Tsu-Esaki current and supply function for a leaking gate oxide

1. What I assume, and the sign convention

I want the tunnelling current density between two electrodes, 1 on the left and 2 on the right, separated by an insulating film. The z axis is normal to the film and points from 1 to 2. These are my premises.

(a) Electrons obey a one-band effective-mass equation. The potential energy U(z) depends on z alone, with a constant value U1 throughout electrode 1 and U2 throughout electrode 2. The normal mass m_z(z) may change from layer to layer. The in-plane masses m_x and m_y are the same in every layer.

(b) Transport through the film is coherent and elastic.

(c) There is one valley with twofold spin degeneracy.

(d) Each electrode is a reservoir. States that come in from electrode i are filled according to f_i(E) = 1/{1 + exp[(E − EFi)/kT]}, with the same kT on both sides.

I write kT as one symbol for the thermal energy, while T(Ez) with an argument is the transmission probability. The elementary charge q is positive. J is q times the net number of electrons that pass from 1 to 2 per unit area and time. Because an electron carries −q, the conventional current density along +z is −J.

2. Why the transmission depends on the normal energy

The effective-mass equation is

−(ħ²/2) ∂/∂z [(1/m_z) ∂Ψ/∂z] − (ħ²/2m_x) ∂²Ψ/∂x² − (ħ²/2m_y) ∂²Ψ/∂y² + U(z)Ψ = EΨ.

No coefficient depends on x or y, so I can take Ψ = exp(i k_x x + i k_y y) ψ(z), and k_x and k_y are conserved. The in-plane derivatives then give the number

Ep = ħ²k_x²/(2m_x) + ħ²k_y²/(2m_y).

By premise (a) this number is the same in all layers. I move it to the right-hand side and define Ez = E − Ep:

−(ħ²/2) d/dz [(1/m_z) dψ/dz] + U(z)ψ = Ez ψ.

The in-plane wave vector has dropped out of the equation for ψ. Whatever this equation determines, the transmission included, is a function of Ez. If m_x or m_y changed between layers, Ep would change with z and this step would fail.

3. One transmission probability for both directions

I need the probability for 1 → 2 and for 2 → 1 at the same Ez. Let Ez lie above both U1 and U2, so that waves propagate on both sides, with wave numbers k1, k2, normal masses m1, m2 and speeds v1 = ħk1/m1, v2 = ħk2/m2.

A wave incident from the left is
ψa = exp(ik1z) + r exp(−ik1z) on the left,
ψa = t exp(ik2z) on the right.

A wave incident from the right is
ψb = t′ exp(−ik1z) on the left,
ψb = exp(−ik2z) + r′ exp(ik2z) on the right.

Both solve the same equation at the same Ez. I form

W = (1/m_z)(ψa dψb/dz − ψb dψa/dz).

Its derivative is ψa d/dz[(1/m_z) dψb/dz] − ψb d/dz[(1/m_z) dψa/dz], because the products of first derivatives cancel. The equation of section 2 turns each bracket into (2/ħ²)(U − Ez) times the function itself, so the two terms cancel and dW/dz = 0. At an interface ψ and (1/m_z) dψ/dz are continuous, so W does not jump there.

On the left, multiplying out gives W = −2i k1 t′/m1. On the right it gives W = −2i k2 t/m2. Equating them:

v1 t′ = v2 t.

Transmission is the ratio of transmitted to incident flux, and flux is speed times squared amplitude:

T(1→2) = (v2/v1)|t|²,
T(2→1) = (v1/v2)|t′|² = (v1/v2)(v2/v1)²|t|² = (v2/v1)|t|².

They are equal, and I call both T(Ez).

The probability flux (ħ/m_z) Im(ψ* dψ/dz) is also independent of z for real U. Applied to ψa it gives v1(1 − |r|²) = v2|t|², hence T(Ez) = 1 − |r|² and 0 ≤ T(Ez) ≤ 1. I use this bound in section 9.

If Ez lies below the higher of the two band edges, one electrode has no propagating wave. An electron arriving from the other side is then totally reflected and carries no net flux. The energy range that counts therefore starts at Um = max(U1, U2).

4. Counting the incident electrons

I normalise the incident waves in a large box of area A and length L. With periodic counting, the allowed wave vectors have density AL/(2π)³, and spin doubles it. One incident electron contributes v_z/(AL) to the incident flux per unit area. The box size cancels, and the transmitted particle flux from 1 to 2 is

Φ(1→2) = [2/(2π)³] ∫d²k ∫ dk_z v_z T(Ez) f1(Ez + Ep), with v_z > 0.

The velocity in electrode 1 is v_z = (1/ħ) dEz/dk_z, so

v_z dk_z = dEz/ħ.

The normal mass of the electrode has cancelled: a larger mass gives more states per unit energy and a smaller speed in the same proportion. This gives

Φ(1→2) = [2/((2π)³ħ)] ∫ dEz T(Ez) ∫d²k f1(Ez + Ep), Ez from Um to ∞.

The same count for electrons incident from electrode 2 gives the same expression with f2. The in-plane wave vectors are the same set on both sides, the in-plane masses agree, and section 3 supplies the common T(Ez). The difference is

J = [2q/((2π)³ħ)] ∫ dEz T(Ez) ∫d²k [f1(Ez + Ep) − f2(Ez + Ep)].

I have put in no factor for empty final states, because the scattering states are filled according to the side they come from. Had I inserted such factors, the net rate would contain f1(1 − f2) − f2(1 − f1) = f1 − f2, which is the same difference.

5. The in-plane integral and its mass

I replace k_x and k_y by the in-plane energy Ep and an angle u:

k_x = √(2m_x Ep) cos u / ħ,
k_y = √(2m_y Ep) sin u / ħ.

The Jacobian is

(∂k_x/∂Ep)(∂k_y/∂u) − (∂k_x/∂u)(∂k_y/∂Ep) = √(m_x m_y)(cos²u + sin²u)/ħ² = √(m_x m_y)/ħ².

With the in-plane density-of-states mass m_par = √(m_x m_y), the angle integral over 2π gives

∫d²k (...) = (2π m_par/ħ²) ∫ dEp (...), Ep from 0 to ∞.

The prefactor becomes

[2q/((2π)³ħ)] × (2π m_par/ħ²) = 4πq m_par/(8π³ħ³) = q m_par/(2π²ħ³).

The integral over Ep remains. I note that

d/dE { −kT ln[1 + exp((EF − E)/kT)] } = exp((EF − E)/kT)/{1 + exp((EF − E)/kT)} = 1/{1 + exp((E − EF)/kT)}.

The function in braces is thus an antiderivative of the Fermi function. It tends to 0 as E → ∞, so

∫ f(Ez + Ep) dEp = kT ln[1 + exp((EF − Ez)/kT)], Ep from 0 to ∞.

6. The result

Inserting this for both electrodes, I obtain the Tsu-Esaki formula

J = (q m_par kT/(2π²ħ³)) ∫ T(Ez) ln{ [1 + exp((EF1 − Ez)/kT)] / [1 + exp((EF2 − Ez)/kT)] } dEz, Ez from Um to ∞.

It is convenient to name the supply function of electrode i:

S_i(Ez) = (m_par kT/(2π²ħ³)) ln[1 + exp((EFi − Ez)/kT)].

S_i dEz is the number of electrons that strike the film from electrode i per unit area and time with normal energy in dEz. In these terms

J = q ∫ T(Ez) [S1(Ez) − S2(Ez)] dEz.

The two masses have separate places. The in-plane mass m_par sets the supply. The normal masses, those of the electrodes and that of the film, act through T(Ez).

7. What follows at once

Equilibrium. For EF1 = EF2 the logarithm is ln 1 = 0 at every Ez, so J = 0 for any T(Ez).

Direction. The supply function increases with EF, and T(Ez) is not negative. For EF1 > EF2 the integrand is therefore nowhere negative, and J ≥ 0: electrons flow from the higher Fermi level to the lower one.

Low temperature. With a = EF − Ez, taking the larger exponential out of the logarithm gives

kT ln[1 + exp(a/kT)] = max(a, 0) + kT ln[1 + exp(−|a|/kT)].

The last term lies between 0 and kT ln 2, so it vanishes as kT → 0. The supply becomes a triangle that ends at the Fermi level:

J0 = (q m_par/(2π²ħ³)) ∫ T(Ez) [max(EF1 − Ez, 0) − max(EF2 − Ez, 0)] dEz.

Emission over a barrier. Let T(Ez) = 0 below an energy B and 1 above it, and let b = (B − EF1)/kT be positive. With s = (Ez − B)/kT, the forward part of J is

(q m_par (kT)²/(2π²ħ³)) ∫ ln[1 + exp(−b − s)] ds, s from 0 to ∞.

For 0 < y < 1 the logarithm satisfies y − y²/2 < ln(1 + y) < y. Integrating these bounds with y = exp(−b − s) places the integral between exp(−b)[1 − exp(−b)/4] and exp(−b). For b ≫ 1 the forward current tends to

(q m_par (kT)²/(2π²ħ³)) exp(−b),

which is Richardson's law for mass m_par. The prefactor thus reproduces the thermionic limit.

Small voltage. Let EF1 = EF and EF2 = EF − qV, and let T(Ez) tend to T0(Ez) as V → 0 from above, with U1 held fixed and U2 = U1 − qV. The derivative of kT ln[1 + exp((EF − Ez)/kT)] with respect to EF is f(Ez). The difference of the two supply terms, divided by qV, is the mean of this derivative over an interval of width qV. It is bounded by f(Ez) taken at EF1 and tends to that value. Since f is integrable over Ez > U1, the limit may be taken under the integral:

J/V → (q² m_par/(2π²ħ³)) ∫ T0(Ez) f(Ez) dEz, Ez from U1 to ∞.

The change of T(Ez) with voltage does not enter this limit, because it multiplies a supply difference that itself goes to zero.

Order of integration. I can also collect electrons by total energy E. For fixed E the normal energy runs from Um to E, and since the integrand before the in-plane integration is T(Ez)[f1(E) − f2(E)],

J = (q m_par/(2π²ħ³)) ∫ dE [f1(E) − f2(E)] ∫ dEz T(Ez), with Ez from Um to E and E from Um to ∞.

This form contains no logarithm, so I use it below to check the numerical value.

8. A transmission for the oxide

For the illustration I need a definite T(Ez). I measure energy from the conduction-band edge of electrode 1, so U1 = 0. Electrode 2 is at a voltage V > 0 relative to electrode 1, which lowers electron energies there by qV: U2 = −qV and EF2 = EF1 − qV. The lower limit is then Um = 0.

The film has thickness d and holds no charge, and I let the whole voltage drop across it. Its band edge is then linear:

U(z) = φ − qVz/d, for 0 < z < d,

where φ is the barrier height seen from the band edge of electrode 1. As a further premise I take the WKB exponential with unit prefactor,

T(Ez) = exp[−2 ∫ κ dz], κ = √(2m_ox(U(z) − Ez))/ħ, z from 0 to d,

for 0 < Ez < φ − qV, where the whole film is classically forbidden. Here m_ox is the normal mass in the film.

To do the integral I set g = φ − Ez − qVz/d, so dz = −(d/qV) dg. At z = 0, g = φ − Ez; at z = d, g = φ − Ez − qV. The integral of √g is (2/3)g^(3/2), and so

T(Ez) = exp{ −[4d√(2m_ox)/(3ħqV)] [ (φ − Ez)^(3/2) − (φ − Ez − qV)^(3/2) ] }.

For V → 0 the second bracket tends to (3/2)qV√(φ − Ez), and the exponent becomes −2d√(2m_ox(φ − Ez))/ħ, the value for a rectangular barrier.

9. Numerical illustration: In₀.₅₃Ga₀.₄₇As/Al₂O₃

I take a model stack with an Al₂O₃ film between two n-type In₀.₅₃Ga₀.₄₇As electrodes, one serving as channel and the other as gate. The bands of both electrodes are flat up to the film. The given inputs are:

electron mass in In₀.₅₃Ga₀.₄₇As: 0.043 m0, isotropic, so m_par has this value
film thickness d: 2 nm
voltage across the film V: 0.5 V
temperature: 300 K

The remaining inputs are assumed parameters of the model:

barrier height φ: 2.5 eV
normal mass in the film m_ox: 0.25 m0
Fermi level EF1 above the band edge: 0.1 eV
in-plane mass in the film: equal to m_par, as premise (a) requires

The thermal energy is kT = 25.9 meV, and the Fermi level of the gate lies at EF2 = −0.40 eV. The current scale is

q m_par (kT)²/(2π²ħ³) = 4.65 × 10⁵ A/cm².

The transmission is 2.13 × 10⁻⁷ at Ez = 0 and 3.01 × 10⁻⁷ at Ez = EF1.

I integrate numerically from 0 to Ec = (φ − qV)/2 = 1 eV, where the formula of section 8 applies. For the omitted part I use T(Ez) ≤ 1, S2 ≥ 0 and ln(1 + y) ≤ y. The omitted integral of T(Ez) times the logarithm is then at most kT exp[(EF1 − Ec)/kT]. Relative to the retained integral this bound is 3 × 10⁻¹⁰, so the cut does not affect the printed digits.

The result is

J = 1.07 A/cm².

The form that integrates over total energy gives the same value numerically.

Two parts of the formula can be read off separately. Electrons returning from the gate cancel a fraction 1.9 × 10⁻⁸ of the forward current, because EF2 lies below the band edge of the channel. In the limit kT → 0, with all other parameters held fixed, the triangular supply gives

J0 = 0.834 A/cm²,

so J/J0 = 1.28. The sign of this difference follows from section 7. The thermal term kT ln[1 + exp(−|a|/kT)] is larger for the Fermi level closer to Ez. For every Ez ≥ 0 that is EF1, since the midpoint (EF1 + EF2)/2 = −0.15 eV is negative. The thermal terms therefore raise S1 − S2 at each normal energy in the integral, and with it the leakage current of the model.

At 300 K the current has a tail at normal energies above EF1, whereas in the limit kT → 0 it stops at EF1. The curves show the integrand qT(Ez)[S1(Ez) − S2(Ez)] for both cases, with d = 2 nm, V = 0.5 V, φ = 2.5 eV, m_ox = 0.25 m0, m_par = 0.043 m0 and EF1 = 0.1 eV held fixed, so the areas under them are J and J0. The gap between them is widest at EF1, where the triangular supply has fallen to zero.

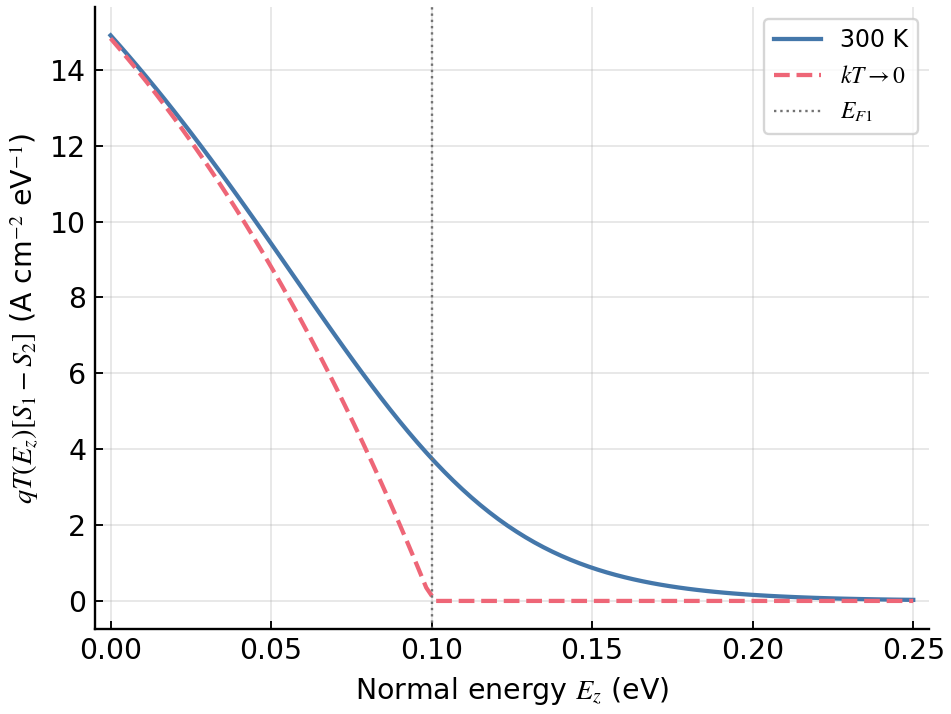

